Dear colleague,

The Mukherjee–Kutzelnigg normal ordering rewrites an operator so that its constant term is its average in a correlated reference state. I will derive it for you from four premises, obtain the product rule and the energy, and evaluate both for a model of beryllium.

## Premises

**1. Operators.** We have a finite set of orthonormal spin orbitals $p,q,r,s,\dots$, with $[a_p,a_q^\dagger]_+=\delta_{pq}$ and $[a_p,a_q]_+=[a_p^\dagger,a_q^\dagger]_+=0$. A *string* is a product $b_1b_2\cdots b_n$ in which each $b_j$ is a creator or an annihilator. Braces $\{\cdots\}$ denote normal ordering and extend linearly to sums of strings.

**2. Reference.** The state $|\Psi\rangle$ is normalised and has a definite electron number $N$, and $\langle O\rangle$ means $\langle\Psi|O|\Psi\rangle$. A string with unequal numbers of creators and annihilators changes $N$, so its average vanishes. The one- and two-body density matrices are

$$\gamma^p_q=\langle a_p^\dagger a_q\rangle,\qquad \gamma^{pq}_{rs}=\langle a_p^\dagger a_q^\dagger a_s a_r\rangle .$$

**3. Wick form.** Every string equals a sum over all ways of selecting disjoint blocks of even length from it, including the selection of none. Each block is replaced by a number $\kappa$, its *contraction*, which depends on the operators of the block and their order. The remaining operators stand in braces, and empty braces equal 1. Each term carries the sign of the permutation that gathers the blocks in front while keeping the order within each block and within the remainder.

**4. Zero average.** Every nonempty normal-ordered string satisfies $\langle\{b_1\cdots b_n\}\rangle=0$.

Premise 4 by itself could be met by subtracting from each string its average. Together with premise 3 it determines every brace and every contraction, as I show next.

## Solving for braces and contractions

Attach to each position $j$ a Grassmann number $\theta_j$, which anticommutes with all the $\theta$'s and all the $b$'s, and put $X_j=\theta_jb_j$. Averages, braces and contractions of a product of $X$'s are defined by first moving the $\theta$'s to the left. The product

$$P=(1+X_1)(1+X_2)\cdots(1+X_n)$$

contains each substring once, labelled by its $\theta$'s.

Let $C$ be the sum of the contractions of all even blocks, each with its $\theta$'s. The terms of $C$ commute because they are even. A product of overlapping blocks vanishes because $\theta_j^2=0$, and the $m!$ orderings of $m$ disjoint blocks cancel the $1/m!$ of the exponential series. Hence $e^C$ lists each family of disjoint blocks once. Restoring the $\theta$'s to ascending order supplies the permutation sign, so premise 3 for all substrings together reads

$$P=e^{C}\{P\}. \tag{1}$$

Premise 4 says that $\langle\{P\}\rangle=1$. Averaging (1) therefore gives $\langle P\rangle=e^C$, or

$$C=\ln\langle P\rangle,\qquad \{P\}=\frac{P}{\langle P\rangle}. \tag{2}$$

The logarithm and the reciprocal are terminating series, since $\langle P\rangle-1$ is nilpotent. This proves uniqueness.

For existence, take (2) as the definition. By premise 2, $\langle P\rangle$ and its logarithm consist of even terms. The coefficient of a given set of $\theta$'s is unchanged when the other $\theta$'s are set to zero, so it depends on that substring alone. Equation (1) and $\langle\{P\}\rangle=1$ then hold by construction.

Now exchange two neighbouring factors of $P$, and call the result $P'$. Their commutator is a number,

$$\xi=X_jX_k-X_kX_j=-\theta_j\theta_k[b_j,b_k]_+ ,$$

with $\xi X_j=\xi X_k=\xi^2=0$. It follows that

$$(1+X_j)(1+X_k)=(1+\xi)(1+X_k)(1+X_j),$$

so $P=(1+\xi)P'$. The factor $1+\xi$ cancels in the ratio in (2) and adds $\xi$ to the logarithm:

$$\{P\}=\{P'\},\qquad C=C'+\xi . \tag{3}$$

Because the $\theta$'s anticommute, (3) says that a normal-ordered string changes sign when two of its operators are exchanged. The same holds for contractions of four or more operators, since $\xi$ is of second degree in the $\theta$'s. The anticommutator thus enters through the pair contractions alone.

## The contractions

The terms of second degree in $\ln\langle P\rangle$ give $\kappa(b_1b_2)=\langle b_1b_2\rangle$. The nonvanishing pair contractions are therefore

$$\kappa(a_p^\dagger a_q)=\gamma^p_q,\qquad \kappa(a_qa_p^\dagger)=\delta_{pq}-\gamma^p_q\equiv\eta^p_q . \tag{4}$$

In matrix form, $\eta=1-\gamma$. The terms of fourth degree give

$$\kappa(b_1b_2b_3b_4)=\langle b_1b_2b_3b_4\rangle-\langle b_1b_2\rangle\langle b_3b_4\rangle+\langle b_1b_3\rangle\langle b_2b_4\rangle-\langle b_1b_4\rangle\langle b_2b_3\rangle .$$

Each term of the logarithm is a product of averages, so a nonvanishing block has equally many creators and annihilators. By antisymmetry, any such block with $k\ge2$ creators is, up to a sign, the *$k$-body cumulant* $\lambda_k$, with elements

$$\lambda^{p_1\cdots p_k}_{q_1\cdots q_k}=\kappa(a_{p_1}^\dagger\cdots a_{p_k}^\dagger a_{q_k}\cdots a_{q_1}).$$

For $k=2$, the fourth-degree formula yields

$$\lambda^{pq}_{rs}=\gamma^{pq}_{rs}-\gamma^p_r\gamma^q_s+\gamma^p_s\gamma^q_r . \tag{5}$$

With these contractions, premise 3 gives the expansions

$$a_p^\dagger a_q=\{a_p^\dagger a_q\}+\gamma^p_q , \tag{6}$$

$$\begin{aligned}a_p^\dagger a_q^\dagger a_sa_r={}&\{a_p^\dagger a_q^\dagger a_sa_r\}+\gamma^p_r\{a_q^\dagger a_s\}+\gamma^q_s\{a_p^\dagger a_r\}\\&-\gamma^p_s\{a_q^\dagger a_r\}-\gamma^q_r\{a_p^\dagger a_s\}\\&+\gamma^p_r\gamma^q_s-\gamma^p_s\gamma^q_r+\lambda^{pq}_{rs}.\end{aligned} \tag{7}$$

## The product rule

Cut a string into two consecutive parts, so that $P=P_1P_2$, and let $C_1=\ln\langle P_1\rangle$ and $C_2=\ln\langle P_2\rangle$. Applying (2) to each part and (1) to the whole gives

$$\{P_1\}\{P_2\}=e^{-C_1-C_2}P=e^{C-C_1-C_2}\{P\}. \tag{8}$$

The subtraction removes from $C$ every block that lies wholly within one part. This is the generalised Wick theorem: *a product of two normal-ordered strings expands as in premise 3, with every contraction containing operators from both strings.*

Apply it to $\{a_p^\dagger a_q\}\{a_r^\dagger a_s\}$. The outer pair contracts to $\gamma^p_s$ and the inner pair to $\eta^r_q$, each with a positive permutation sign. They can be contracted singly or together, and the four operators can also form one block. Reordering $a_p^\dagger a_qa_r^\dagger a_s$ into $a_p^\dagger a_r^\dagger a_sa_q$ takes two exchanges, while $\{a_qa_r^\dagger\}=-\{a_r^\dagger a_q\}$. Hence

$$\begin{aligned}\{a_p^\dagger a_q\}\{a_r^\dagger a_s\}={}&\{a_p^\dagger a_r^\dagger a_sa_q\}+\eta^r_q\{a_p^\dagger a_s\}-\gamma^p_s\{a_r^\dagger a_q\}\\&+\gamma^p_s\eta^r_q+\lambda^{pr}_{qs}.\end{aligned}$$

On averaging, premise 4 removes the braces on the right:

$$\boxed{\langle\{a_p^\dagger a_q\}\{a_r^\dagger a_s\}\rangle=\gamma^p_s\eta^r_q+\lambda^{pr}_{qs}} \tag{9}$$

You can read (9) as a statement about fluctuations. For a Hermitian one-body observable $Q=\sum Q_{pq}a_p^\dagger a_q$, equation (6) gives $\{Q\}=Q-\langle Q\rangle$, so its variance is

$$\langle Q^2\rangle-\langle Q\rangle^2=\sum_{pqrs}Q_{pq}Q_{rs}\left(\gamma^p_s\eta^r_q+\lambda^{pr}_{qs}\right). \tag{10}$$

The electron number has zero variance by premise 2. Put $Q_{pq}=\delta_{pq}$ and use orbitals that diagonalise $\gamma$, with occupations $n_p$:

$$\sum_{pr}\lambda^{pr}_{pr}=-\sum_p n_p(1-n_p). \tag{11}$$

Both $n_p$ and $1-n_p$ are nonnegative, being the squared norms of $a_p|\Psi\rangle$ and $a_p^\dagger|\Psi\rangle$. If $\lambda_2$ vanishes, (11) forces each occupation to be 0 or 1, and $\Psi$ is a single determinant.

Conversely, for a determinant the ordinary particle–hole Wick theorem satisfies premises 3 and 4 with pair contractions alone. By uniqueness the two orderings then coincide and all $\lambda_k$ with $k\ge2$ vanish. In that case $\gamma$ projects on the occupied orbitals and $\eta$ on the empty ones.

## The energy

Take a Hamiltonian with one- and two-body terms, in atomic units:

$$H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_sa_r .$$

Here $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and $\langle pq|rs\rangle$ is the matrix element of $1/r_{12}$ with electron 1 in $p,r$ and electron 2 in $q,s$.

Insert (6) and (7). The integral $\langle pq\|rs\rangle$ is antisymmetric in $p,q$ and in $r,s$. After relabelling, the four terms of (7) with one $\gamma$ are therefore equal and cancel the factor $1/4$. The two terms with two $\gamma$'s are likewise equal and turn $1/4$ into $1/2$. The result is

$$H=E_0+\sum_{pq}f_{pq}\{a_p^\dagger a_q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\},$$

with $f_{pq}=h_{pq}+\sum_{rs}\langle pr\|qs\rangle\gamma^r_s$ and

$$\boxed{E_0=\sum_{pq}h_{pq}\gamma^p_q+\frac12\sum_{pqrs}\langle pq\|rs\rangle\gamma^p_r\gamma^q_s+\frac14\sum_{pqrs}\langle pq\|rs\rangle\lambda^{pq}_{rs}} \tag{12}$$

By premise 4, $E_0=\langle H\rangle$. I call its three terms $E_h$, $E_{\gamma\gamma}$ and $E_\lambda$. Equations (9) and (12) hold for any normalised reference of definite electron number, whether or not it is an eigenstate of $H$.

## Illustration: a 2s²–2p² reference for beryllium

In this model two valence electrons occupy the eight spin orbitals of the 2s and 2p shells. The closed 1s² core sets the zero of energy and acts through a diagonal $h$, with assumed values $\varepsilon_s$ = −0.65 hartree and $\varepsilon_p$ = −0.50 hartree. The radial functions are hydrogenic, with an assumed screened charge $\zeta$ = 2:

$$R_s=\frac{\zeta^{3/2}}{\sqrt8}(2-\zeta r)e^{-\zeta r/2},\qquad R_p=\frac{\zeta^{5/2}}{\sqrt{24}}\,r\,e^{-\zeta r/2}.$$

All the numbers below belong to this model. The Slater integrals are

$$F^k_{ab}=\iint R_a^2(r)\,\frac{r_<^k}{r_>^{k+1}}\,R_b^2(r')\,r^2r'^2\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and larger radius. The integral $G^1$ has the same form with $k=1$ and the product $R_sR_p$ at both radii. In hartree, $F^0_{ss}$ = 0.3008, $F^0_{sp}$ = 0.3242, $F^0_{pp}$ = 0.3633, $F^2_{pp}$ = 0.1758 and $G^1$ = 0.1758.

Label the real spatial orbitals $2s,2p_x,2p_y,2p_z$ by $i=0,1,2,3$. The multipole expansion of $1/r_{12}$ gives the Coulomb integrals $J_{ij}=\langle ij|ij\rangle$ and the exchange integrals $K_{ij}=\langle ij|ji\rangle=\langle ii|jj\rangle$:

| Orbitals | $J_{ij}$ | $K_{ij}$ |
|---|---|---|
| 2s with itself | $F^0_{ss}$ | $F^0_{ss}$ |
| 2s and 2p | $F^0_{sp}$ | $\frac13G^1$ |
| 2p with itself | $F^0_{pp}+\frac4{25}F^2_{pp}$ | $F^0_{pp}+\frac4{25}F^2_{pp}$ |
| two different 2p | $F^0_{pp}-\frac2{25}F^2_{pp}$ | $\frac3{25}F^2_{pp}$ |

The reference is the $^1S$ state

$$|\Psi\rangle=\sum_{i=0}^3c_i\,a_{i\uparrow}^\dagger a_{i\downarrow}^\dagger|\mathrm{core}\rangle,\qquad c_0=\cos\varphi,\quad c_1=c_2=c_3=-\frac{\sin\varphi}{\sqrt3}.$$

Between doubly occupied orbitals $i$ and $j$, the matrix element of $H$ is $2\varepsilon_i\delta_{ij}+K_{ij}$. In the basis of 2s² and the normalised sum of the three 2p² pairs, the Hamiltonian therefore has elements

$$H_{ss}=2\varepsilon_s+F^0_{ss},\qquad H_{pp}=2\varepsilon_p+F^0_{pp}+\tfrac25F^2_{pp},\qquad H_{sp}=\frac{G^1}{\sqrt3}.$$

The energy $H_{ss}\cos^2\varphi+H_{pp}\sin^2\varphi-H_{sp}\sin2\varphi$ is lowest at $\tan2\varphi=2H_{sp}/(H_{pp}-H_{ss})$, with $\varphi$ = 0.219 rad.

Moving one electron to another spin orbital breaks a pair, so $\gamma$ is diagonal, with $n_i=c_i^2$ for either spin. This gives $n_0$ = 0.9527 and $n_1=n_2=n_3$ = 0.0158. Removing two electrons leaves a nonzero state when they form one of the pairs, so $\gamma^{i\uparrow\,i\downarrow}_{j\uparrow\,j\downarrow}=c_ic_j$. Equation (5) then gives, for spins $\sigma,\tau$,

$$\lambda^{i\uparrow\,i\downarrow}_{j\uparrow\,j\downarrow}=c_ic_j-\delta_{ij}n_i^2,\qquad \lambda^{i\sigma\,j\tau}_{i\sigma\,j\tau}=-n_in_j\quad(i\ne j). \tag{13}$$

Elements not related to these by antisymmetry vanish. Summing over spins in (12), we obtain

$$E_h=2\sum_i\varepsilon_in_i,\qquad E_{\gamma\gamma}=\sum_{ij}(2J_{ij}-K_{ij})n_in_j,$$

$$E_\lambda=\sum_iJ_{ii}n_i(1-n_i)+\sum_{i\ne j}\left[K_{ij}c_ic_j-(2J_{ij}-K_{ij})n_in_j\right].$$

| Term | Value in hartree |
|---|---|
| $E_h$ | -1.2858 |
| $E_{\gamma\gamma}$ | 0.3275 |
| $E_\lambda$ | -0.0635 |
| $E_0$ | -1.0218 |

The total equals the lower eigenvalue of the two-configuration matrix, -1.0218 hartree. The first two terms together lie 0.0409 hartree *above* the energy $H_{ss}$ of the 2s² determinant. The cumulant term outweighs this rise and brings $E_0$ to 0.0226 hartree below $H_{ss}$.

The energy of the reference is plotted against the mixing angle $\varphi$, with and without the cumulant term, at fixed $\varepsilon_s$, $\varepsilon_p$ and $\zeta$. Without it the energy rises from $H_{ss}$, quadratically at first, so $E_h+E_{\gamma\gamma}$ alone would favour the 2s² determinant. The gap between the curves is $E_\lambda$, whose pair-transfer terms $K_{ij}c_ic_j$ lower the energy linearly at small $\varphi$ and produce the minimum of $E_0$ at $\varphi$ = 0.219 rad.

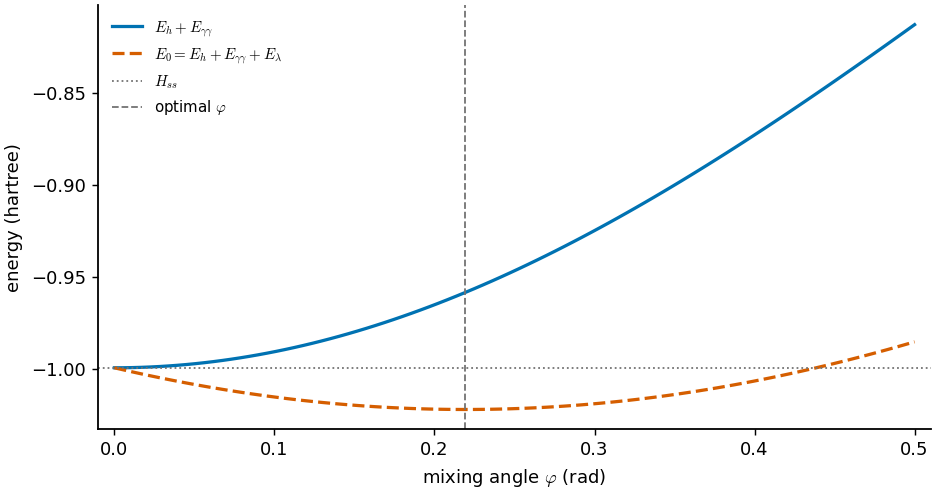

The same cumulants fix the dipole fluctuation. Within these orbitals, the summed $z$ coordinate of the electrons, in units of $\langle2s|z|2p_z\rangle$, is

$$Q=\sum_\sigma\left(a_{0\sigma}^\dagger a_{3\sigma}+a_{3\sigma}^\dagger a_{0\sigma}\right),$$

and $\langle Q\rangle=0$ because $\gamma$ is diagonal. In (10), four cumulant elements transfer a pair and contribute $c_0c_3$ each. Four more exchange electrons of equal spin and contribute $+n_0n_3$ each, by (13) and antisymmetry. Thus

$$\langle Q^2\rangle=2\left[n_0(1-n_3)+n_3(1-n_0)\right]+4\left(c_0c_3+n_0n_3\right).$$

The first term, from $\gamma\eta$, is 1.877, and the second, from $\lambda_2$, is -0.430. You can check their sum by acting on the reference directly:

$$Q|\Psi\rangle=(c_0+c_3)\left(a_{0\uparrow}^\dagger a_{3\downarrow}^\dagger+a_{3\uparrow}^\dagger a_{0\downarrow}^\dagger\right)|\mathrm{core}\rangle .$$

Its squared norm is $2(c_0+c_3)^2$ = 1.447, in agreement with (10), while the 2s² determinant gives 2. In this model a 2p² weight of 4.7 percent thus lowers the dipole variance by 28 percent, and the cumulant term supplies most of that reduction.